Dear colleague,

The first calculation below, of the final density of diamond islands on scratched silicon, is **wrong**. I set it out in full because its formula for the coverage is correct and its answer has the correct dependence on nucleation rate and growth speed, so neither would warn you. After it come the symptom, the faulty line, the repair and the size of the error.

## The model

The substrate is an unbounded plane, bare at time $t=0$. I represent the scratching by nucleation sites that are spread uniformly and are not used up. Nuclei appear as points, at random and independently, at a constant rate $I$ per unit time and per unit area of **bare** surface.

An island gains carbon by direct deposition from the gas, with no supply by diffusion over the silicon, and it does not alter the nucleation rate on the bare surface around it. Its footprint is a disc whose radius grows at a constant speed $v$, and its edge stops where it meets another island. Islands do not move, and they keep their identity as grains after they touch. The island density $N$ is therefore the mean number of nuclei formed per unit area of the whole substrate.

## The wrong attempt

Scatter points over the whole plane at the rate $I$, and let each grow into a disc that passes freely through the others. A point born at $t'$ has a disc of radius $v(t-t')$ at time $t$. The mean number of discs lying over a chosen spot is

$$A(t)=\int_0^t I\,\pi v^2(t-t')^2\,dt'=\frac{\pi}{3}Iv^2t^3=\left(\frac{t}{\tau}\right)^3,\qquad \tau=\left(\frac{3}{\pi Iv^2}\right)^{1/3}. \tag{1}$$

The points are independent, so the number of discs over the spot follows a Poisson distribution. The bare fraction $u$ is the probability that this number is zero:

$$u(t)=e^{-A(t)}=e^{-(t/\tau)^3}. \tag{2}$$

Now count one island for every point scattered:

$$\frac{dN_{\rm w}}{dt}=I,\qquad N_{\rm w}=It.\qquad\text{(wrong)} \tag{3}$$

Call the film closed when the bare fraction has fallen to a small value $\varepsilon$. By (2) this happens at $t_\varepsilon=\tau\,[\ln(1/\varepsilon)]^{1/3}$. Since $I\tau=(3/\pi)^{1/3}(I/v)^{2/3}$, the count at closure is

$$N_{\rm w}=\left[\frac{3}{\pi}\ln\frac{1}{\varepsilon}\right]^{1/3}\left(\frac{I}{v}\right)^{2/3}.\qquad\text{(wrong)} \tag{4}$$

With $\varepsilon$ = 0.01, the attempt announces a final density of 1.64 $(I/v)^{2/3}$.

## The symptom

The power $2/3$ cannot test this answer. The combination $(v/I)^{1/3}$ is the one length that can be formed from $I$ and $v$, so any number per area built from these two quantities is proportional to $(I/v)^{2/3}$. The test has to be made on the coefficient.

That coefficient does not settle as the film closes. Tighten the criterion from $\varepsilon$ = 0.01 to 0.0001, and it rises from 1.64 to 2.06, by 26 percent. As $\varepsilon\to0$ it grows without bound, whereas a saturation density must approach a limit.

The rise also contradicts the premises. Throughout the interval $\Delta t$ between those two closure times, the bare fraction is at most 0.01. The number of islands that can form per unit area in that interval is thus at most 0.01 $I\,\Delta t$. The attempt adds $I\,\Delta t$, which is 100 times this ceiling. If you plotted grain counts against deposition time, (3) would have them follow a straight line through closure and beyond, with new islands appearing when there is no silicon left for them to stand on.

## The faulty line

The fault is in (3). The rate $I$ is defined per unit bare area, and (3) applies it to the whole area. Some of the scattered points land on surface that is already covered. These are *phantom nuclei*: they exist in the construction and correspond to no island.

Equations (1) and (2) include the same phantoms and are nevertheless right. Suppose a phantom is born at time $t_2$, at a distance $d$ from a real nucleus born at $t_1$ whose disc already covers it. Then $d\le v(t_2-t_1)$. At any later time $t$, the triangle inequality puts each point of the phantom's disc at a distance from the real nucleus of at most

$$d+v(t-t_2)\le v(t-t_1).$$

The phantom's disc therefore stays inside the real one and covers no additional surface. The points that land on bare surface arrive at the rate $I$ per unit bare area, as the model requires. Adding the phantoms leaves the coverage unchanged and makes the points independent, which is the condition for the Poisson law in (2). You should keep them when you compute the coverage and drop them when you count islands.

## The mended derivation

The position of a point scattered at time $t$ is independent of all earlier points, so it lands on bare surface with probability $u(t)$. Line (3) becomes

$$\frac{dN}{dt}=I\,u(t)=I\,e^{-(t/\tau)^3}. \tag{5}$$

Substitute $z=(t/\tau)^3$, so that $dt=(\tau/3)\,z^{-2/3}\,dz$, and integrate from $N(0)=0$:

$$N(t)=\frac{I\tau}{3}\int_0^{(t/\tau)^3}z^{-2/3}e^{-z}\,dz=\frac{I\tau}{3}\,\gamma\!\left(\tfrac13,\,(t/\tau)^3\right), \tag{6}$$

where $\gamma$ is the lower incomplete gamma function. As $t\to\infty$ the integral tends to $\Gamma(1/3)$, and $\Gamma(1/3)/3=\Gamma(4/3)$. The saturation density is

$$\boxed{N_\infty=\Gamma\!\left(\tfrac43\right)I\tau=\Gamma\!\left(\tfrac43\right)\left(\frac{3}{\pi}\right)^{1/3}\left(\frac{I}{v}\right)^{2/3}} \tag{7}$$

with the coefficient equal to 0.879. It holds for constant $I$ and $v$, uniform random nucleation, and immobile islands that remain distinct grains.

No closure criterion enters (7), and the symptom has gone. To see how many islands are still to come at $t_\varepsilon$, put $y=t/\tau$ and $y_\varepsilon=t_\varepsilon/\tau$. Multiplying the integrand by $y^2/y_\varepsilon^2\ge1$ gives

$$N_\infty-N(t_\varepsilon)=I\tau\int_{y_\varepsilon}^\infty e^{-y^3}dy<\frac{I\tau\,\varepsilon}{3\,[\ln(1/\varepsilon)]^{2/3}}, \tag{8}$$

which vanishes as $\varepsilon\to0$.

Equation (7) also shows which time the attempt should have used. A given spot is covered between $t$ and $t+dt$ with probability $-(du/dt)\,dt$. Integration by parts gives its mean waiting time as $\int_0^\infty u\,dt=\Gamma(4/3)\,\tau$, so $N_\infty$ is $I$ times the mean time for which a spot stays bare. The attempt allowed every spot to nucleate for the whole closure time $t_\varepsilon$.

The wrong count (3) and the mended count (6) are compared in the figure, in units of $I\tau$ and against $t/\tau$, so that the curves hold for any constant $I$ and $v$. They agree while the surface is mostly bare, but the mended count then levels off at $\Gamma(4/3)$ = 0.893 while the wrong one keeps climbing, and the gap between them is the density of phantoms. Between the marked closure times, for $\varepsilon$ = 0.01 and 0.0001, you can see that almost everything the attempt adds is a phantom.

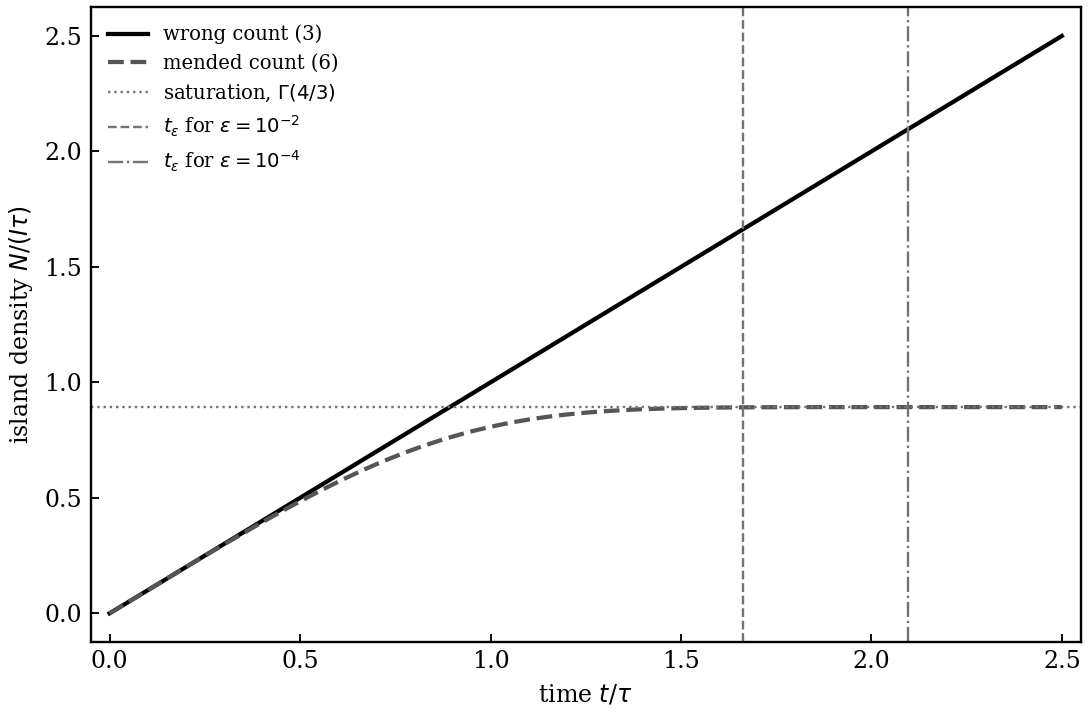

## The size of the error

Dividing (4) by (7) gives a ratio that is independent of $I$ and $v$:

$$\rho=\frac{N_{\rm w}}{N_\infty}=\frac{[\ln(1/\varepsilon)]^{1/3}}{\Gamma(4/3)}. \tag{9}$$

For diamond on scratched silicon I take the assumed values $I$ = 3 × 10⁵ cm⁻² s⁻¹ and $v$ = 0.1 nm/s, so the times, densities and sizes that follow belong to the model. They give $\tau$ = 3170 s and $N_\infty$ = 8.49 × 10⁸ cm⁻².

| Bare fraction $\varepsilon$ | $t_\varepsilon$ (s) | Wrong count (4) (cm⁻²) | Mended count (6) (cm⁻²) | $\rho$ |
|---|---|---|---|---|
| 0.01 | 5270 | 1.58 × 10⁹ | 8.48 × 10⁸ | 1.86 |
| 0.0001 | 6640 | 1.99 × 10⁹ | 8.49 × 10⁸ | 2.35 |
| 0.000001 | 7600 | 2.28 × 10⁹ | 8.49 × 10⁸ | 2.69 |

At $\varepsilon$ = 0.01 the mended count is within 0.12 percent of saturation, while 46 percent of the nuclei in the wrong count are phantoms. The mean footprint of a grain in the closed film is $1/N_\infty$, and a circle of that area has the diameter $2/\sqrt{\pi N_\infty}$ = 387 nm. The wrong count gives 284 nm.

The error grows if you work backwards from a grain count to the nucleation rate. Writing either formula as $N=C\,(I/v)^{2/3}$ gives $I=v\,(N/C)^{3/2}$, so the coefficient of (4) makes the inferred rate too small by the factor $\rho^{3/2}$, which is 2.54 at $\varepsilon$ = 0.01. From the grain density of the model film and its known $v$, you would infer 1.18 × 10⁵ cm⁻² s⁻¹ with (4), whereas (7) returns the 3 × 10⁵ cm⁻² s⁻¹ that produced it.